Appendix A. The atomic form factor and its expansion at small scattering vector

A.1 Conventions and statement of the result

SI units are used. The electron has charge −e and mass m, and the classical electron radius is rₑ = e²/(4πε₀mc²) = μ₀e²/(4πm) = 2.82 × 10⁻¹⁵ m. An atom or ion has N electrons at positions rⱼ, and its nucleus is fixed at the origin. Vectors carry no special mark: a letter such as q or r stands for a vector in scalar and vector products, in vector sums and as the argument of a function without spherical symmetry, and for the length of that vector elsewhere.

Waves vary as exp[i(k·r − ωt)]. The incident wave has wavevector k and the elastically scattered wave has wavevector k′. Both have length ω/c = 2π/λ, and the angle between them is 2θ. Their polarisations are the real unit vectors u, perpendicular to k, and u′, perpendicular to k′. The scattering vector is defined as q = k − k′. Then q² = 2k²(1 − cos 2θ) = 4k² sin²θ, so that

q = 4π sin θ/λ.   (A1)

The electron number density is

ρ(r) = ⟨Σⱼ δ(r − rⱼ)⟩.   (A2)

The brackets denote a quantum expectation value in the first derivation and an average over classical configurations in the second. In both cases ρ is non-negative, its integral is N, and ⟨Σⱼ g(rⱼ)⟩ = ∫ ρ(r) g(r) d³r for any function g for which the integral exists. The moments

M₂ = Σⱼ ⟨rⱼ²⟩ = ∫ r² ρ d³r,   M₄ = Σⱼ ⟨rⱼ⁴⟩ = ∫ r⁴ ρ d³r   (A3)

are taken to be finite.

Five statements are to be derived. The elastic cross section is governed by the Fourier transform of the density, called the atomic form factor:

dσ/dΩ = rₑ² (u·u′)² |f(q)|²,   f(q) = ∫ ρ(r) exp(iq·r) d³r.   (A4)

The form factor satisfies

f(0) = N,   |f(q)| ≤ N.   (A5)

For a spherical density it is real and reduces to a radial integral,

f(q) = ∫₀^∞ 4πr² ρ(r) [sin(qr)/(qr)] dr,   (A6)

whose expansion at small q is

f(q) = N − q²M₂/6 + q⁴M₄/120 + …,   (A7)

where the dots stand for terms that vanish faster than q⁴. The same second moment fixes the Langevin diamagnetic susceptibility,

χ_mol = −N_A μ₀e²M₂/(6m).   (A8)

Here χ_mol is the weak-field limit of N_A μ₀ μ_z/B for independent atoms, each of which acquires a magnetic moment μ_z in a field B along z, and N_A is the Avogadro constant.

A.2 First derivation: perturbation theory in the A² term

Hamiltonian. The electrons are non-relativistic, and the coupling of their spins to the field is left out. The vector potential A is taken in the Coulomb gauge, ∇·A = 0, in which p·A = A·p. Replacing each momentum pⱼ by pⱼ + eA(rⱼ) in the kinetic energy adds two terms to the Hamiltonian of the free atom:

H₁ = (e/m) Σⱼ A(rⱼ)·pⱼ,   H₂ = (e²/2m) Σⱼ A(rⱼ)².   (A9)

In a periodic box of volume V the quantised field is

A(r) = Σ [ħ/(2ε₀Vω)]^(1/2) u [a exp(ik·r) + a† exp(−ik·r)],   (A10)

where the sum runs over wavevectors and polarisations, and a and a† annihilate and create a photon in the mode concerned.

Matrix element. The initial state consists of the atom in a stationary state |0⟩ and one photon in the mode (k, u). The final state consists of the atom in the same state and one photon in a different mode (k′, u′) of the same frequency. Since H₁ changes the photon number by one, it has no matrix element between these states. Its contribution in second order is omitted as a premise of this route, and the amplitude is taken to be the first-order matrix element T of H₂.

The square of (A10) contains two products that remove the incident photon and create the scattered one, namely a a′† and a′† a, where the prime marks the final mode. Operators of different modes commute, so the two contribute equally. For an electron at rⱼ each carries the factor [ħ/(2ε₀Vω)] (u·u′) exp(ik·rⱼ) exp(−ik′·rⱼ). Multiplying by 2 and by e²/2m and summing over the electrons gives

T = [e²ħ/(2mε₀Vω)] (u·u′) ⟨0|Φ|0⟩,   Φ = Σⱼ exp(iq·rⱼ).   (A11)

The operator Φ is a sum of one-electron functions of position. By (A2), therefore,

⟨0|Φ|0⟩ = ∫ ρ(r) exp(iq·r) d³r = f(q).   (A12)

This step requires no factorisation of the wavefunction into orbitals, so it holds for a correlated state.

Cross section. The box has V k² dk dΩ/(2π)³ modes of one polarisation in the solid angle dΩ and the interval dk. With photon energy ħck, their number per unit energy is Vω² dΩ/(8π³ħc³). Fermi's golden rule gives the transition rate as 2π/ħ times |T|² times this density of states. One photon in the box is a flux c/V. The rate divided by the flux and by dΩ is

dσ/dΩ = (2π/ħ) [e²ħ/(2mε₀Vω)]² [Vω²/(8π³ħc³)] (V/c) (u·u′)² |f|²
      = [e⁴/(16π²ε₀²m²c⁴)] (u·u′)² |f|².

The volume, the frequency and ħ have cancelled, and the last bracket is rₑ². This proves (A4).

Bounds. At q = 0 the operator Φ is N times the identity, so f(0) = N. For any real q each exp(iq·rⱼ) is unitary, and by the Cauchy–Schwarz inequality its expectation value in a normalised state has modulus at most 1. The sum of N such values has modulus at most N. This proves (A5).

Spherical density. Take the polar axis along q and let τ be the cosine of the polar angle. The volume element is r² dr dτ dφ, and a spherical ρ can be taken outside the angular integrals. These give

∫₀^(2π) dφ ∫₋₁¹ exp(iqrτ) dτ = 2π [exp(iqr) − exp(−iqr)]/(iqr) = 4π sin(qr)/(qr).

Insertion in (A12) proves (A6).

Expansion. Start from cos s ≤ 1 and integrate repeatedly from 0 to s ≥ 0. Five integrations give in turn

sin s ≤ s,
1 − cos s ≤ s²/2,
s − sin s ≤ s³/6,
s²/2 − 1 + cos s ≤ s⁴/24,
s³/6 − s + sin s ≤ s⁵/120.

The third and fifth of these, divided by s, combine into

0 ≤ (sin s)/s − 1 + s²/6 ≤ s⁴/120.   (A13)

Put s = qr, multiply by the non-negative weight 4πr²ρ(r) and integrate over r. With the abbreviation f₂(q) = N − q²M₂/6 the result is

0 ≤ f(q) − f₂(q) ≤ q⁴M₄/120.   (A14)

The parabola f₂ is thus a lower bound on the form factor of a spherical atom at every q, and the fourth moment bounds its error. By the sine series, the middle member of (A13) divided by s⁴ tends to 1/120 as s → 0. The dominated convergence theorem, with (A13) as the bound, then gives (f − f₂)/q⁴ → M₄/120. This proves (A7).

Susceptibility. Now let A in (A9) describe a static uniform field B along z, with A = (B/2)(−y, x, 0). The two couplings become

H₁ = (eB/2m) L_z,   H₂ = (e²B²/8m) Σⱼ (xⱼ² + yⱼ²),

where L_z is the z component of the total orbital angular momentum. Take |0⟩ to be a non-degenerate state with zero total orbital angular momentum. Its density is spherical, and L_z|0⟩ = 0, so H₁ shifts the energy in neither first nor second order. Spherical symmetry makes the sums of ⟨xⱼ²⟩, ⟨yⱼ²⟩ and ⟨zⱼ²⟩ equal, each being M₂/3. The energy shift of order B² is therefore

ΔE = (e²B²/8m)(2M₂/3) = e²B²M₂/(12m).

The induced moment is μ_z = −∂ΔE/∂B = −e²BM₂/(6m), and multiplication by N_A μ₀/B proves (A8). On this route the form factor and the susceptibility are first-order matrix elements of one operator, H₂, evaluated for two different vector potentials.

A.3 Second derivation: classical radiation from driven electrons

Driven motion. The electrons are now classical point charges. A configuration r₁, …, r_N is drawn from a probability distribution whose one-electron density is ρ, and it is held fixed during the scattering apart from the small displacements ξⱼ that the wave produces. Each electron responds as a free particle to the incident field E₀u exp[i(k·r − ωt)]. The calculation is linear in E₀. The magnetic force and the variation of the field over the distance ξⱼ both enter at order E₀², so Newton's equation is

m d²ξⱼ/dt² = −eE₀u exp[i(k·rⱼ − ωt)].

Its solution at the driving frequency is ξⱼ = [eE₀/(mω²)] u exp[i(k·rⱼ − ωt)]. Electron j therefore carries an oscillating dipole moment −eξⱼ, of amplitude

dⱼ = −[e²E₀/(mω²)] u exp(ik·rⱼ).   (A15)

Radiated field. Place a detector at R = Rn, with n a unit vector, so that k′ = kn. By Maxwell's equations, the part of the field of an oscillating dipole that falls off as the inverse distance has amplitude

Eⱼ = [k²/(4πε₀)] [dⱼ − n(n·dⱼ)] exp(ik|R − rⱼ|)/|R − rⱼ|.   (A16)

Take the far-field limit, R → ∞ at fixed wavelength and configuration. The distance is |R − rⱼ| = R − n·rⱼ + O(rⱼ²/R). In this limit the denominator may be replaced by R, while the exponential becomes exp(ikR) exp(−ik′·rⱼ). An analyser selects the component along u′, which removes the term in n because u′·n = 0. The constants in (A15) and (A16) combine into k²e²/(4πε₀mω²) = rₑ, since k = ω/c. Adding the fields of all electrons gives

u′·E = −rₑE₀ (u·u′) [exp(ikR)/R] Σⱼ exp(iq·rⱼ).   (A17)

The phase q·rⱼ consists of k·rⱼ, gained by the incident wave on its way to the electron, and −k′·rⱼ, gained on the way to the detector. The sum is the quantity Φ of (A11), which here is a complex number that depends on the configuration.

Coherent scattering. Define the coherent wave as the average of (A17) over configurations. By (A2) the average of Φ is ∫ ρ(r) exp(iq·r) d³r = f(q), and so

⟨u′·E⟩ = −rₑE₀ (u·u′) f(q) exp(ikR)/R.   (A18)

The time-averaged energy flux of a wave of amplitude E is ε₀c|E|²/2. The power of the coherent wave through the area R² dΩ, divided by the incident flux and by dΩ, is R²|⟨u′·E⟩|²/|E₀|² = rₑ²(u·u′)²|f|². This is (A4). Equation (A18) also fixes the sign: in the convention of Section A.1 the scattering amplitude is −rₑ(u·u′)f.

Bounds. In the forward direction the incoming and outgoing phases cancel for every electron, wherever it lies, so Φ = N in every configuration and f(0) = N. In any other direction Φ is a sum of N complex numbers of unit modulus and lies in the disc of radius N about the origin. A disc is convex, so the average lies in it too. This is (A5).

Spherical density. Let w(r) be the mean of exp(iq·r) over the sphere of radius r about the nucleus. For a spherical density, f = ∫₀^∞ 4πr²ρ(r) w(r) dr. The function w can be found from the wave equation without an angular integration. The plane wave obeys the Helmholtz equation

∇² exp(iq·r) = −q² exp(iq·r).

Integrate this over the ball of radius r. By Gauss's theorem the left side becomes the flux of the gradient through the surface, which is 4πr² dw/dr. Hence

r² dw/dr = −q² ∫₀^r s² w(s) ds.   (A19)

Differentiation with respect to r, followed by division by r, gives d²(rw)/dr² = −q²(rw). The general solution is rw = C sin(qr) + D cos(qr). At the origin the plane wave equals 1, so w(0) = 1, which requires D = 0 and C = 1/q. Thus w = sin(qr)/(qr), and (A6) follows.

Expansion. The coefficients can be obtained from the three-dimensional transform without using (A6). Because M₄ is finite, f has continuous derivatives up to fourth order with respect to the components of q, and they may be taken under the integral sign. Each application of the Laplacian in q space brings down a factor −r², so at q = 0

∇²f = −M₂,   ∇²∇²f = M₄.   (A20)

The transform of a spherical density is invariant under rotations of q. Its Taylor polynomial of fourth degree is then a polynomial in q², say c₀ + c₂q² + c₄q⁴, with c₀ = f(0) = N. In three dimensions ∇²q² = 6 and ∇²q⁴ = 20q², so that ∇²∇²q⁴ = 120. Comparison with (A20) gives 6c₂ = −M₂ and 120c₄ = M₄. This is (A7).

Susceptibility. For the magnetic response, let the electrons move under the central attraction of the nucleus and their mutual repulsion. In zero field their distribution is taken to be stationary and spherical, with zero mean angular momentum. A uniform field B(t) along z is raised from zero by a source that is axially symmetric about the nucleus. Faraday's law gives the induced electric field (1/2)(dB/dt)(y, −x, 0). The Lorentz force on an electron of velocity v then has the components

F_x = −e[(y/2) dB/dt + v_y B],   F_y = e[(x/2) dB/dt + v_x B].

Its torque about the z axis is a total time derivative:

xF_y − yF_x = (e/2)(x² + y²) dB/dt + eB(xv_x + yv_y) = (e/2) d[B(x² + y²)]/dt.

The nucleus exerts no torque, and the torques of the mutual repulsion cancel in pairs. Summing over the electrons, integrating in time and averaging gives the mechanical angular momentum

⟨L_z⟩ = (eB/2) Σⱼ ⟨xⱼ² + yⱼ²⟩.   (A21)

Take the average on the right to vary continuously with the field. To first order in B it may then be evaluated at B = 0, where the sum is 2M₂/3. Charges −e with mechanical angular momentum L_z have the magnetic moment −eL_z/(2m). Hence μ_z = −(e/2m)(eB/2)(2M₂/3) = −e²BM₂/(6m), which is (A8).

A.4 What each route assumes

Common premises. Both routes treat non-relativistic electrons around a fixed nucleus, with no recoil of the atom, no scattering by the nucleus and no coupling of spin to the field. Both describe a single scattering event with an amplitude linear in the incident wave. Equations (A4) and (A5) require no symmetry of the density. Equations (A6) to (A8) require a spherical density, and (A7) requires a finite M₄. For a non-spherical atom, averaging the transform in (A4) over the directions of q replaces exp(iq·r) by sin(qr)/(qr). Equations (A6), (A7) and (A14) then hold for the direction-averaged amplitude, with ρ replaced by its spherical average.

Premises of the first route. The atom is in a stationary quantum state and is left in that same state, which is the definition of elastic scattering on this route. The field is quantised, and the golden rule applies, with a continuum of final photon states. Binding and electron correlation are included through |0⟩. The second-order amplitude of H₁ is omitted. It is proportional to e², as T is, so its omission is a separate premise and does not follow from counting powers of the charge. For the susceptibility the state is non-degenerate and has zero orbital angular momentum. For another state of spherical density, (A8) is the part of the susceptibility contributed by H₂.

Premises of the second route. The density is an input, since nothing in the classical argument determines it. The electrons respond to the wave as free particles, their unperturbed motion during the scattering is disregarded, and each is driven by the incident field without the fields scattered by the others. The detector is in the far field. The coherent part is defined by averaging the field before squaring it. For the susceptibility, the distribution is stationary in zero field and varies continuously with B, and the atom exchanges no angular momentum with its surroundings except through the applied field. Equation (A21) rests on this isolation and makes no use of thermal equilibrium.

The two premises on binding. The omission of H₁ and the assumption of free response can be compared for one electron in an isotropic harmonic well of frequency ω₀ ≠ ω, in the dipole limit where the phase factors of the waves are set to 1. On the second route a restoring force −mω₀²ξ replaces ω² by ω² − ω₀² in (A15). The amplitude is multiplied by

ω²/(ω² − ω₀²) = 1 + ω₀²/(ω² − ω₀²).   (A22)

On the first route, a component of the momentum connects the oscillator ground state to one excited state, at energy ħω₀, with squared matrix element mħω₀/2. The energy denominator is ħ(ω − ω₀) if absorption comes first and −ħ(ω + ω₀) if emission comes first. The second-order amplitude of H₁, divided by T, is therefore

(1/m)(mħω₀/2) {1/[ħ(ω − ω₀)] − 1/[ħ(ω + ω₀)]} = ω₀²/(ω² − ω₀²).

This is the last term of (A22). In this model the two routes discard the same quantity, and it tends to zero as ω₀²/ω² when ω/ω₀ → ∞.

The two definitions of the elastic part. On the second route the mean intensity is proportional to

⟨|Φ|²⟩ = |f|² + ⟨|Φ − f|²⟩,

and the coherent wave accounts for the first term. On the first route, inserting a complete set of atomic states |ν⟩ gives

⟨0|Φ†Φ|0⟩ = |f|² + Σ′ |⟨ν|Φ|0⟩|²,

where the primed sum excludes ν = 0. If the classical probability distribution is chosen to be the squared modulus of the wavefunction, the left sides are equal. The fluctuation removed by averaging the classical field then equals the summed strength of the transitions removed by requiring the atom to stay in |0⟩.

A consequence of either route. Equation (A7) gives the slope df/d(q²) = −M₂/6 at q = 0. Eliminating M₂ with (A8) and using μ₀e²/m = 4πrₑ gives

χ_mol = 4πN_A rₑ [df/d(q²)] at q = 0.   (A23)

The initial slope of the form factor against q² and the Langevin susceptibility thus determine each other, whatever the radial shape of the density.

A.5 Neutral O and O²⁻ at the 111 and 200 reflections of a model of MgO

Lattice. MgO is listed with the rock-salt structure in compiled data (Miglio 2020). Take a model crystal of this structure, with an assumed cubic lattice constant a = 4.2 Å, whose density is a sum of spherical atomic densities at rest. The cations lie at (0, 0, 0), (a/2)(0, 1, 1), (a/2)(1, 0, 1) and (a/2)(1, 1, 0), and the oxygen sites are displaced from these by (a/2)(1, 1, 1).

Moving an atom by a vector d multiplies its transform by exp(iq·d). At the reflection q = (2π/a)(h₁, h₂, h₃), with indices all even or all odd, the four cation phases equal 1 and the four oxygen phases equal (−1)^(h₁+h₂+h₃). The transform of the contents of one cubic cell, the structure factor, is therefore

F₁₁₁ = 4(f_Mg − f_O),   F₂₀₀ = 4(f_Mg + f_O),   (A24)

with each form factor taken at the q of the reflection. These values are 2π√3/a = 2.59 Å⁻¹ and 4π/a = 2.99 Å⁻¹. For a wavelength of 1.54 Å, (A1) gives Bragg angles θ of 18.5° and 21.5°.

Densities. Give the oxygen two electrons in an inner shell, n = 1, and N − 2 in an outer shell, n = 2, with N = 8 for O and N = 10 for O²⁻. The model density is

4πr²ρ = 2P₁ + (N − 2)P₂,   Pₙ(r) = b^(2n+1) r^(2n) exp(−br)/(2n)!.

Each shell has its own b = 2ζ/a₀, where a₀ is the Bohr radius. The assumed exponents are ζ = 7.7 for the inner shell of both species, ζ = 2.3 for the outer shell of O and ζ = 1.9 for the more extended outer shell of O²⁻. All numbers that follow belong to this model.

The integral ∫₀^∞ r^p exp(−βr) dr = p!/β^(p+1) holds for Re β > 0. With β = b it shows that Pₙ is normalised and has moments ⟨r^p⟩ = (2n + p)!/[(2n)! b^p]. With β = b − iq and p = 2n − 1, its imaginary part evaluates (A6). The form factor per electron is gₙ = Im[(1 − iη)^(−2n)]/(2nη), where η = q/b, that is,

g₁ = 1/(1 + η²)²,   g₂ = (1 − η²)/(1 + η²)⁴,   f = 2g₁ + (N − 2)g₂.   (A25)

At small η these behave as 1 − 2η² and 1 − 5η². This agrees with (A7), since the second moments of the two shells are 12/b² and 30/b².

Results. Equations (A3), (A8), (A14) and (A25) give the following values, listed for O first and O²⁻ second.

f(0):  8;  10
M₂ in Å²:  2.41;  4.68
M₄ in Å⁴:  1.77;  5.06
Langevin term χ_mol in m³/mol:  −8.57 × 10⁻¹¹;  −1.66 × 10⁻¹⁰
f at 111:  5.858;  6.233
Lower bound f₂ at 111:  5.303;  4.760
Upper bound f₂ + q⁴M₄/120 at 111:  5.966;  6.659
f at 200:  5.338;  5.443
Lower bound f₂ at 200:  4.404;  3.014
Upper bound f₂ + q⁴M₄/120 at 200:  5.583;  6.390

The difference Δf = f(O²⁻) − f(O) equals 2 in the forward direction. It falls to 0.375 at 111 and 0.105 at 200, which are 6.4% and 2.0% of the neutral-atom values. By (A24), replacing O by O²⁻ changes the oxygen contribution to F₁₁₁ by -1.50 and that to F₂₀₀ by 0.42.

The inner shells cancel in the difference, which can be written as

Δf = 2g₂(O) + 8[g₂(O²⁻) − g₂(O)].

The first term adds two electrons to an unchanged outer shell and amounts to 1.296 at 111 and 1.127 at 200. The second describes the expansion of that shell and amounts to -0.921 and -1.021. The two cancel at q = 3.18 Å⁻¹, beyond the 200 reflection.

Equation (A14) guarantees that the parabola f₂ is within a tolerance δ of f for q ≤ (120δ/M₄)^(1/4). For δ = 0.1 this limit is 1.61 Å⁻¹ for O and 1.24 Å⁻¹ for O²⁻, and both lie below the 111 reflection. The parabolas give a difference of -0.54 at 111 and -1.39 at 200, opposite in sign to Δf. In this model N and M₂ fix the forward amplitude, the initial slope and the Langevin susceptibility, which is larger in magnitude for the ion by a factor of 1.94, whereas the contrast between O and O²⁻ at the two reflections depends on the higher moments contained in the full transform (A6).

Compared with the full form factors (A25), the parabolas f₂ start with the same value and curvature but fall increasingly far below them, more so for the ion, as the figure shows for ζ = 7.7 in the inner shell and ζ = 2.3 (O) or 1.9 (O²⁻) in the outer shell. The two parabolas cross at q = 2.30 Å⁻¹, before the 111 reflection, whereas the full curves cross only at 3.18 Å⁻¹. Both marked reflections lie between these crossings, which is why the parabolas give the wrong sign of Δf there.

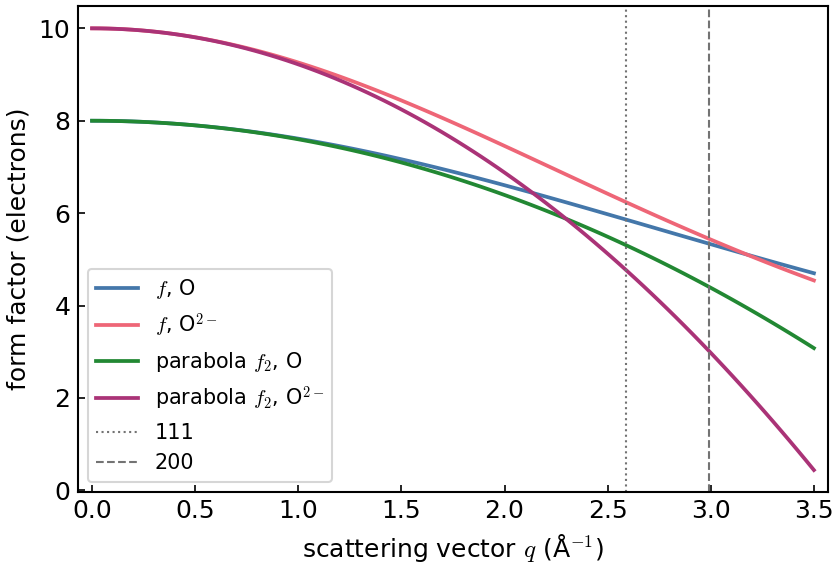

